Stretching, twisting and shrinking a square antiprism: a model of [Er(W₅O₁₈)₂]⁹⁻

The question

We model the erbium site of [Er(W₅O₁₈)₂]⁹⁻ by eight point charges −Ze at distance R from the metal, one square of four oxygen atoms for each W₅O₁₈ unit. The squares lie at polar angles θ and 180° − θ from the z axis and are twisted against each other by φ. The prism has φ = 0 and the square antiprism φ = 45°.

The reference model is the antiprism with the assumed values Z = 1, R = 2.4 Å and θ = 57°, and the assumed 4f radial moments ⟨r²⟩ = 0.2 Å², ⟨r⁴⟩ = 0.1 Å⁴ and ⟨r⁶⟩ = 0.1 Å⁶. We take Er³⁺ as 4f¹¹ in the Russell–Saunders multiplet L = 6, S = 3/2, J = 15/2, and let the field act within this multiplet. There is no magnetic field. All energies below belong to this model and are quoted as wavenumbers.

Let E(M) be the energy of the state with projection M of J on z, and let D = E(1/2) − E(15/2). Predict the sign and size of each response, then calculate it. Each change starts from the reference model.

(a) θ falls to 52°, which stretches the cage along z. What happens to D?

(b) φ falls to 40°, then to 35°. Is M still a good quantum number, and how does the lowest level move?

(c) R shrinks by 2%. What happens to D?

(d) Er³⁺ is replaced by Dy³⁺, taken as 4f⁹ with L = 5, S = 5/2, J = 15/2, with the same cage and moments. What happens to D?

The field of two squares

Take the electron density to lie inside the radius R. After radial averaging, one charge gives an electron at angle ω from it the potential energy Σₖ aₖPₖ(cos ω), where Pₖ is a Legendre polynomial and

aₖ = Ze²⟨rᵏ⟩/(4πε₀Rᵏ⁺¹).   (1)

Within a shell of angular momentum l, parity and the triangle rule leave the even ranks k ≤ 2l. We drop the constant k = 0.

Define C(k,q) = √(4π/(2k+1)) Y(k,q), with Condon–Shortley phases. The addition theorem turns the total field into V = Σ B(k,q)C(k,q), where B(k,q) is aₖ times the sum of the complex conjugate of C(k,q) over the eight ligand directions.

Put the upper charges at azimuths −φ/2 + n·90° and the lower ones at +φ/2 + n·90°, with n = 0, 1, 2, 3. The sum over n vanishes unless q is a multiple of 4. For such q and even k, the polar factor of C(k,q) is the same at θ and 180° − θ, and the azimuthal factors add to 8 cos(qφ/2). The polar factors are Pₖ(cos θ) for q = 0, (√70/16) sin⁴θ for C(4,±4), and (3√14/32) sin⁴θ (11 cos²θ − 1) for C(6,±4). Hence

B(k,0) = 8aₖPₖ(cos θ),   (2)

B(4,±4) = (√70/2) a₄ sin⁴θ cos 2φ,   (3)

B(6,±4) = (3√14/4) a₆ sin⁴θ (11 cos²θ − 1) cos 2φ.   (4)

A term of index q changes the orbital projection m by q. At φ = 45°, (3) and (4) vanish, and q = ±8 requires k ≥ 8, beyond the limits k ≤ 4 for d and k ≤ 6 for f shells. The field is then pseudo-axial: within these shells it conserves m, and therefore M.

From one electron to the multiplet

Integrating C(k,0) over |Y(3,m)|² gives, for m = 3, 2, 1, 0:

k = 2: (−5, 0, 3, 4)/15
k = 4: (3, −7, 1, 6)/33
k = 6: (−5, 30, −75, 100)/429

The values for −m are the same, so seven spin-up electrons contribute zero. The Er³⁺ state M = 15/2 is a single determinant with four more electrons, spin down, in m = 3, 2, 1, 0. Its energy is Σₖ sₖB(k,0), with the row sums s₂ = 2/15, s₄ = 1/11 and s₆ = 50/429. The Wigner–Eckart theorem fixes the other elements through Clebsch–Gordan coefficients:

⟨M′|V|M⟩ = Σ sₖB(k,q) ⟨J M; k q|J M′⟩/⟨J J; k 0|J J⟩,   (5)

summed over k and q. For M = M′ = 1/2 the ratio of coefficients is w₂ = −3/5, w₄ = 9/13 and w₆ = −15/13. Thus

D = D₂ + D₄ + D₆, with Dₖ = (wₖ − 1)sₖB(k,0).   (6)

In the reference model, (1) gives a₂ = 1680, a₄ = 146 and a₆ = 25.3 cm⁻¹. From (2), B(2,0) = −740, B(4,0) = −411 and B(6,0) = 56.5 cm⁻¹. The lowest doublet is M = ±15/2, and D = 155.2 cm⁻¹ consists of D₂ = 157.9, D₄ = 11.5 and D₆ = -14.2 cm⁻¹. Rank 2 dominates, so we base the predictions for D on D₂ = −(16/75)B(2,0).

(a) Stretching the cage

Reasoning. Since s₂ is positive, the charge cloud of M = 15/2 is elongated along z. Moving the ligands toward the axis raises its rank-2 energy, so D should fall. B(2,0) = 4a₂(3 cos²θ − 1) changes sign at θ₀ = arccos(1/√3) = 54.74°, and the change crosses this angle, so D should turn negative. The slope dD₂/dθ = (64/25)a₂ sin 2θ is 68.6 cm⁻¹ per degree, which predicts a change of −343 cm⁻¹.

Calculation. B(2,0) becomes +922 cm⁻¹ and (6) gives D = −190 cm⁻¹, a change of −345 cm⁻¹. The lowest doublet is now M = ±1/2.

At θ₀ itself, ranks 4 and 6 still spread the multiplet over 71.1 cm⁻¹. For the assumed moments their contributions to D nearly cancel there, and D passes through zero 0.020° below θ₀.

The polar angle θ is varied in the plot of D and its three parts from (6) for the Er³⁺ antiprism, with Z = 1, R = 2.4 Å and the radial moments held fixed. D₄ and D₆ stay small and opposite in sign, so D follows D₂ closely. Between the reference and the stretched cage, D falls almost linearly and changes sign near θ₀, where M = ±1/2 drops below M = ±15/2.

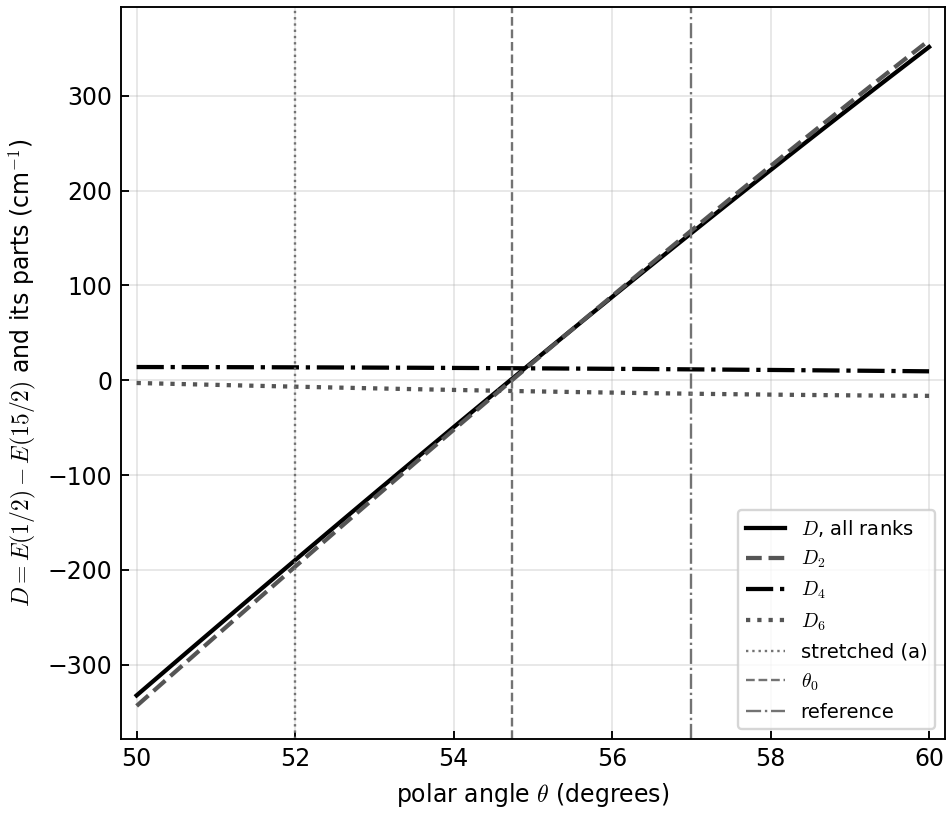

(b) Twisting the squares

Reasoning. Equation (2) does not contain φ, so the diagonal energies stay fixed. With δ = 45° − φ, the terms (3) and (4) grow as cos 2φ = sin 2δ and connect states whose M differs by 4. M is no longer a good quantum number. The state 15/2 couples directly to 7/2, through v = v₀ sin 2δ, where (5) gives |v₀| = 20.3 cm⁻¹. That partner lies higher by G = 177 cm⁻¹. Perturbation theory gives an admixture of amplitude |v|/G and a downward shift

ΔE ≈ −(v₀²/G) sin²2δ.   (7)

Doubling the small angle δ should nearly quadruple the shift. For φ = 40° and 35°, the predicted amplitudes are 0.0199 and 0.0391, and the predicted shifts are −0.0700 and −0.272 cm⁻¹.

Calculation. Diagonalising (5) in the coupled set M = 15/2, 7/2, −1/2, −9/2 gives shifts of −0.0700 and −0.272 cm⁻¹, in the ratio 3.88. The level remains a doublet by Kramers' theorem, because the electron number is odd and V is even under time reversal. Twisting by −δ gives the same spectrum, since a 45° rotation of the axes reverses the sign of the q = ±4 terms.

(c) Shrinking the cage

Reasoning. By (1), each B(k,q) scales as 1/Rᵏ⁺¹. The angles are unchanged, so M stays good. With rank 2 dominant, D should rise by three times the fractional contraction, or 6.0%.

Calculation. The parameters of ranks 2, 4 and 6 grow in magnitude by 6.25%, 10.6% and 15.2%. D becomes 164.1 cm⁻¹, a rise of 5.76%. This is less than the rise of D₂ because the negative term D₆ grows fastest.

(d) Changing the ion

Reasoning. The Dy³⁺ state M = 15/2 has its two spin-down electrons in m = 3 and 2. Adding those entries gives s₂ = −1/3, s₄ = −4/33 and s₆ = 25/429. The negative s₂ means a flattened cloud, whose rank-2 energy is raised by the negative B(2,0). J is unchanged, so the wₖ are too. D should reverse sign and scale by the ratio of the s₂ values, −5/2, to about −388 cm⁻¹.

Calculation. The three terms of (6) are multiplied by −5/2, −4/3 and 1/2, giving D = −417 cm⁻¹. The magnitude exceeds the estimate because D₄ and D₆ now have the same sign as D₂. In the same cage, M = ±15/2 has gone from the lowest doublet to the highest, and M = ±1/2 is lowest.

Levels from (5) at φ = 45°, in cm⁻¹ from the centre of the multiplet

M | Er, reference | Er, stretched (a) | Dy (d)
±15/2 | -129.5 | 81.7 | 299.8
±13/2 | -58.6 | 82.9 | 125.5
±11/2 | 0.9 | 65.6 | 21.1
±9/2 | 36.3 | 32.0 | -40.8
±7/2 | 48.0 | -11.0 | -77.5
±5/2 | 43.7 | -54.2 | -99.2
±3/2 | 33.4 | -88.9 | -111.6
±1/2 | 25.7 | -108.0 | -117.3